# Linear range of a split photodiode with unequal illumination

A split photodiode stores the photocharge of one pixel in two halves. The sum of the two charges is the image signal, and their difference carries the asymmetry of the illumination. Let each half have the capacity $Q_s$, and let the halves receive the fractions $(1+a)/2$ and $(1-a)/2$ of the photocharge. The summed signal is then linear up to

$$Q_{\text{drain}}=\frac{2Q_s}{1+a}$$

if the excess of a full half is drained away, and up to

$$Q_{\text{spill}}=2Q_s$$

if the excess first fills the other half. The derivation below follows the charge in both halves from the start of the exposure. It then treats a pixel in which part of the excess spills and the rest drains.

## Premises and conventions

All charges are counted as positive numbers of electrons. The variable $Q$ is the total photocharge delivered to the two halves since the start of the exposure. It grows during the exposure, so it can serve as the progress variable in place of time, and the illumination need not be constant.

1. **Splitting.** Of each increment $dQ$, half 1 receives $\tfrac{1+a}{2}\,dQ$ and half 2 receives $\tfrac{1-a}{2}\,dQ$. The asymmetry $a$ is constant during the exposure, with $0\le a\le 1$. Half 1 is by definition the half that receives more, so this range covers both directions of tilt.
2. **Storage.** Both halves start empty. A half keeps all charge that enters it until it holds $Q_s$, and it never holds more. The capacity $Q_s$ is the same for both halves and for all overflow routes compared here.
3. **No other sources or losses.** Dark current, recombination and leakage from a half that is not full are set to zero.
4. **Readout.** The stored charges $n_1$ and $n_2$ are transferred completely and converted with a constant gain. The summed signal, expressed in electrons, is $S=n_1+n_2$.
5. **Overflow.** Charge that arrives at a full half is called excess. In the *drain* route it leaves the pixel through an overflow drain. In the *spill* route it enters the other half as long as that half has room, and it goes to the drain once both halves are full. Both transfers are immediate.

The **linear range** is the largest charge $Q_{\text{lin}}$ for which $S(Q)=Q$ holds at every $Q$ from 0 to $Q_{\text{lin}}$. The charge missing from the signal is the deficit

$$D(Q)=Q-S(Q).$$

The linear range therefore ends where $D$ first departs from zero.

## Filling up to the first saturation

As long as neither half is full, premises 1 to 3 give

$$\frac{dn_1}{dQ}=\frac{1+a}{2},\qquad \frac{dn_2}{dQ}=\frac{1-a}{2}.$$

Both halves start empty, so integration from 0 to $Q$ gives

$$n_1=\frac{1+a}{2}\,Q,\qquad n_2=\frac{1-a}{2}\,Q.$$

The sum is

$$S=\frac{(1+a)+(1-a)}{2}\,Q=Q.$$

The asymmetry cancels, and the signal is linear throughout this stage.

Because $a\ge 0$, we have $n_1\ge n_2$, so half 2 cannot be full before half 1. The stage ends when $n_1=Q_s$, which happens at

$$Q_1=\frac{2Q_s}{1+a}.$$

At this point half 2 holds

$$n_2(Q_1)=\frac{1-a}{2}\cdot\frac{2Q_s}{1+a}=\frac{1-a}{1+a}\,Q_s .$$

Its free capacity is

$$Q_s-\frac{1-a}{1+a}\,Q_s=\frac{2a}{1+a}\,Q_s .$$

For $a>0$ there is still room in the pixel when the first half is full. The overflow route decides whether this room can serve the excess of half 1.

## Excess goes to the drain

In the drain route neither half receives charge from the other. Each half stores its own share of the photocharge up to its capacity:

$$n_1=\min\!\left(\frac{1+a}{2}Q,\;Q_s\right),\qquad n_2=\min\!\left(\frac{1-a}{2}Q,\;Q_s\right).$$

For $Q>Q_1$ half 1 stays at $Q_s$, while half 2 continues to fill with its own share. Until half 2 is full, the signal is

$$S=Q_s+\frac{1-a}{2}\,Q .$$

The deficit follows by subtraction:

$$D=Q-Q_s-\frac{1-a}{2}\,Q=\frac{1+a}{2}\,Q-Q_s .$$

This is the share of half 1 minus its capacity, which is the charge that has gone down the drain. It is zero at $Q=Q_1$ and positive for $Q>Q_1$.

For $a<1$, half 2 is full at $Q=2Q_s/(1-a)$. Beyond that charge the signal is constant at $2Q_s$, and the deficit grows further. For $a=1$, half 2 receives nothing and the signal stays at $Q_s$. In all cases the deficit is zero up to $Q_1$ and positive beyond it, so

$$\boxed{Q_{\text{drain}}=\frac{2Q_s}{1+a}}$$

The slope $dS/dQ$ falls at this point from 1 to $(1-a)/2$ if $0<a\le 1$. For $a=0$ both halves fill together and the slope falls directly to zero.

## Excess fills the other half first

In the spill route the first stage is unchanged, because there is no excess before $Q_1$. For $Q>Q_1$ half 1 is full and passes on everything that reaches it. Half 2 then receives its own share and the share of half 1:

$$\frac{dn_2}{dQ}=\frac{1-a}{2}+\frac{1+a}{2}=1 .$$

Integration from $Q_1$ to $Q$ gives

$$n_2(Q)=n_2(Q_1)+Q-Q_1 .$$

At $Q_1$ the sum of the charges is $Q_1$ and half 1 holds $Q_s$, so $n_2(Q_1)=Q_1-Q_s$. Inserting this gives

$$n_2(Q)=Q-Q_s .$$

The summed signal is

$$S=Q_s+(Q-Q_s)=Q .$$

Linearity continues through the first saturation. Half 2 is full when $Q-Q_s=Q_s$, that is, at $Q=2Q_s$. From there on both halves are full, all further charge goes to the drain, and $S$ stays at $2Q_s$. Hence

$$\boxed{Q_{\text{spill}}=2Q_s}$$

for every $a$ between 0 and 1.

The ratio of the two linear ranges is

$$\frac{Q_{\text{spill}}}{Q_{\text{drain}}}=1+a .$$

To reach the linear range of the spill route, a pixel with the drain route needs a capacity per half that is larger by the factor $1+a$. If the linear dynamic range is defined as $20\log_{10}(Q_{\text{lin}}/Q_{\text{ref}})$ with the same reference charge $Q_{\text{ref}}$ for both routes, the difference between them is $20\log_{10}(1+a)$ decibels.

## Bounds for any overflow route

Two statements hold for every overflow route that obeys premises 1 to 4.

- Up to $Q_1$ there is no excess, so the route has nothing to act on and $S=Q$. The linear range is at least $2Q_s/(1+a)$.
- The two halves together never hold more than $2Q_s$. For $Q>2Q_s$ this gives $S\le 2Q_s<Q$, so the linear range is at most $2Q_s$.

The drain route attains the lower bound and the spill route attains the upper bound. For $a=0$ the bounds coincide at $2Q_s$, and the route has no influence on the linear range. For $a=1$ they are $Q_s$ and $2Q_s$.

## Part of the excess spills

Now let a fraction $s$ of the excess of half 1 enter half 2, with $0\le s\le 1$, while the fraction $1-s$ goes to the drain. Once half 2 is full as well, all excess goes to the drain. The drain route is the case $s=0$ and the spill route is the case $s=1$.

After half 1 is full, its accumulated excess is $\tfrac{1+a}{2}Q-Q_s$. Half 2 holds its own share and the fraction $s$ of this excess:

$$n_2=\frac{1-a}{2}\,Q+s\left(\frac{1+a}{2}\,Q-Q_s\right).$$

The drained part of the excess is the deficit:

$$D=(1-s)\left(\frac{1+a}{2}\,Q-Q_s\right).$$

For every $s<1$ this is positive as soon as $Q>Q_1$. By the strict definition, the linear range of such a pixel is therefore still $2Q_s/(1+a)$. What the partial spill changes is the rate at which the deficit grows.

Half 2 is full when $n_2=Q_s$. Collecting the terms in $Q$ on one side gives

$$\frac{(1-a)+s(1+a)}{2}\,Q=(1+s)\,Q_s ,$$

and therefore

$$Q_2=\frac{2(1+s)\,Q_s}{(1-a)+s(1+a)} .$$

This requires a nonzero denominator, which excludes the single case $a=1$, $s=0$, in which half 2 receives nothing. The denominator equals $(1+s)-a(1-s)$, which is at most $1+s$. Hence $Q_2\ge 2Q_s$, and the expression for $D$ may be used at $Q=2Q_s$:

$$D(2Q_s)=(1-s)\bigl[(1+a)Q_s-Q_s\bigr]=a(1-s)\,Q_s .$$

Relative to the delivered charge $2Q_s$, the loss is $a(1-s)/2$. If it must not exceed a tolerance $\varepsilon$, then for $a>0$ the spill fraction has to satisfy

$$s\ge 1-\frac{2\varepsilon}{a}.$$

If the right-hand side is negative, every spill fraction meets the requirement.

## Linear range with a tolerance

Let $Q_\varepsilon$ be the largest charge at which the relative deficit $D/Q$ does not exceed $\varepsilon$. Between $Q_1$ and $Q_2$ the relative deficit is

$$\frac{D}{Q}=(1-s)\left(\frac{1+a}{2}-\frac{Q_s}{Q}\right).$$

For $s<1$ it rises with $Q$, because $Q_s/Q$ falls. Beyond $Q_2$ the signal is $2Q_s$ and the relative deficit is $1-2Q_s/Q$, which also rises. The value at the junction is

$$\frac{D(Q_2)}{Q_2}=1-\frac{2Q_s}{Q_2}=1-\frac{(1+s)-a(1-s)}{1+s}=\frac{a(1-s)}{1+s}.$$

If $\varepsilon$ does not exceed this value, the tolerance is reached between $Q_1$ and $Q_2$. Setting $D/Q=\varepsilon$ and dividing by $1-s$ gives

$$\frac{Q_s}{Q_\varepsilon}=\frac{1+a}{2}-\frac{\varepsilon}{1-s},$$

so that

$$Q_\varepsilon=\frac{2Q_s}{1+a-\dfrac{2\varepsilon}{1-s}} .$$

For $\varepsilon=0$ this returns $2Q_s/(1+a)$. If $\varepsilon$ is larger than the junction value and smaller than 1, the tolerance is reached beyond $Q_2$, and $1-2Q_s/Q_\varepsilon=\varepsilon$ gives $Q_\varepsilon=2Q_s/(1-\varepsilon)$.

## The difference signal

The difference $\Delta=n_1-n_2$ equals $aQ$ up to $Q_1$, whatever the route. Beyond $Q_1$, half 1 stays at $Q_s$ while half 2 continues to fill. For $0<a<1$ the difference then falls until half 2 is full:

$$\Delta_{\text{drain}}=Q_s-\frac{1-a}{2}\,Q,\qquad \Delta_{\text{spill}}=Q_s-(Q-Q_s)=2Q_s-Q .$$

The spill route therefore extends the linear range of the sum but not that of the difference. In the spill route the ratio of difference to sum beyond $Q_1$ is

$$\frac{\Delta_{\text{spill}}}{S}=\frac{2Q_s}{Q}-1 .$$

For $Q>Q_1$ we have $2Q_s/Q<1+a$, so this ratio is smaller than $a$. An asymmetry computed from it is too small, even though the sum is still linear.

## Illustration: corner pixel with oblique light

Consider a model corner pixel in which oblique light produces the asymmetry $a=$ 0.4. The two halves receive the fractions 0.700 and 0.300 of the photocharge. The capacity of each half is assumed to be 6 thousand electrons. All charges below are in thousands of electrons.

The linear ranges of the summed signal are

- drain route: $2Q_s/(1+a)=$ 8.57,
- spill route: $2Q_s=$ 12.

Their ratio is 1.40, which corresponds to 2.92 dB of linear dynamic range.

The deficit $D$ is plotted against the delivered photocharge $Q$ for the drain route, the spill route and a partial spill of assumed fraction $s=$ 0.8, all with $a=$ 0.4 and $Q_s=$ 6. It departs from zero at $Q=$ 8.57 for both the drain route and the partial spill, but only at $Q=$ 12 for the spill route. Between these two charges the deficit of the partial spill grows much more slowly than that of the drain route.

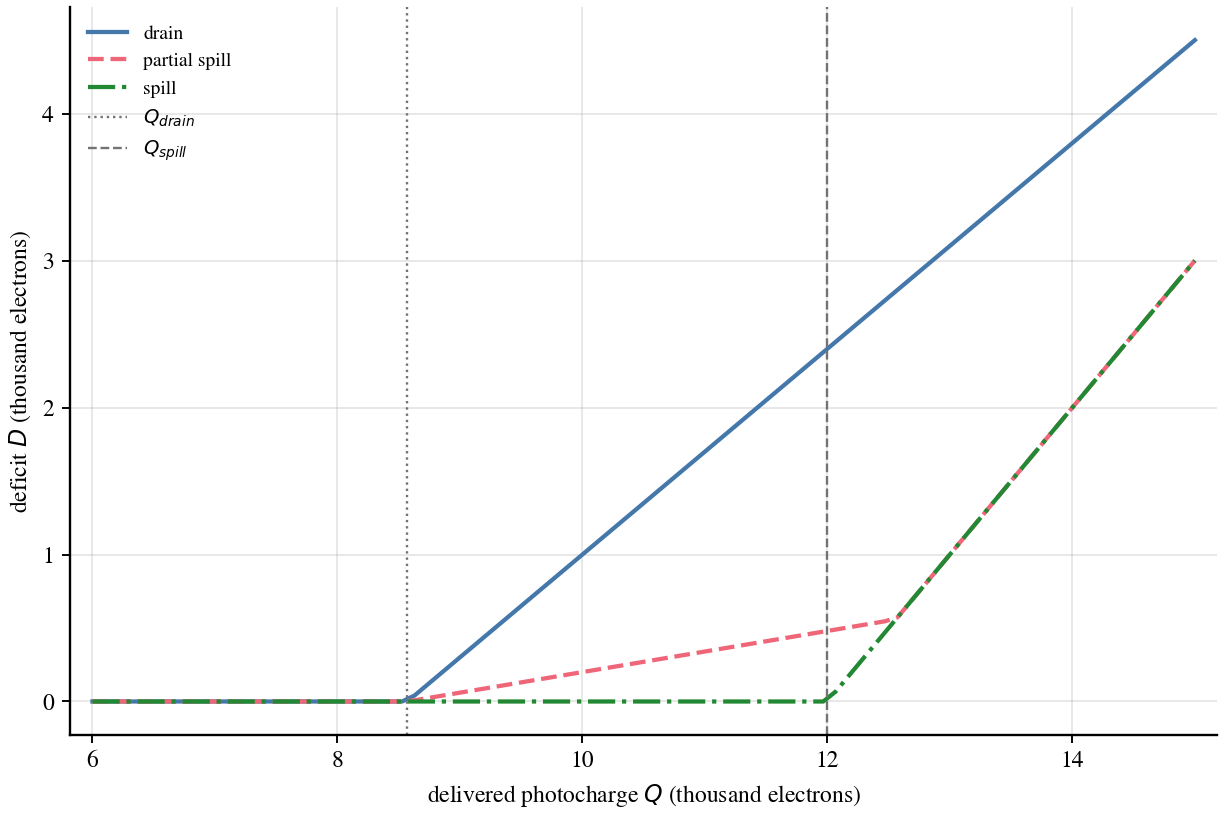

Now let the exposure deliver $Q=$ 10, which lies between the two limits. The shares of the halves are 7 and 3, so half 1 has an excess of 1. The table compares the two routes with a partial spill of assumed fraction $s=$ 0.8.

| Quantity | Drain | Partial spill | Spill |
|---|---|---|---|
| Half 1, $n_1$ | 6 | 6 | 6 |
| Half 2, $n_2$ | 3 | 3.80 | 4 |
| Sum, $S$ | 9 | 9.80 | 10 |
| Deficit, $D$ | 1 | 0.200 | 0 |
| Difference, $\Delta$ | 3 | 2.20 | 2 |

Without saturation the difference would be $aQ=$ 4. The spill route keeps the full sum, but its ratio of difference to sum is 0.200 instead of 0.4.

With a tolerance of $\varepsilon=$ 0.01, the usable range of the drain route is 8.70, and that of the partial spill is 9.23. To keep the relative deficit within this tolerance up to $Q=2Q_s$, the spill fraction must be at least 0.950.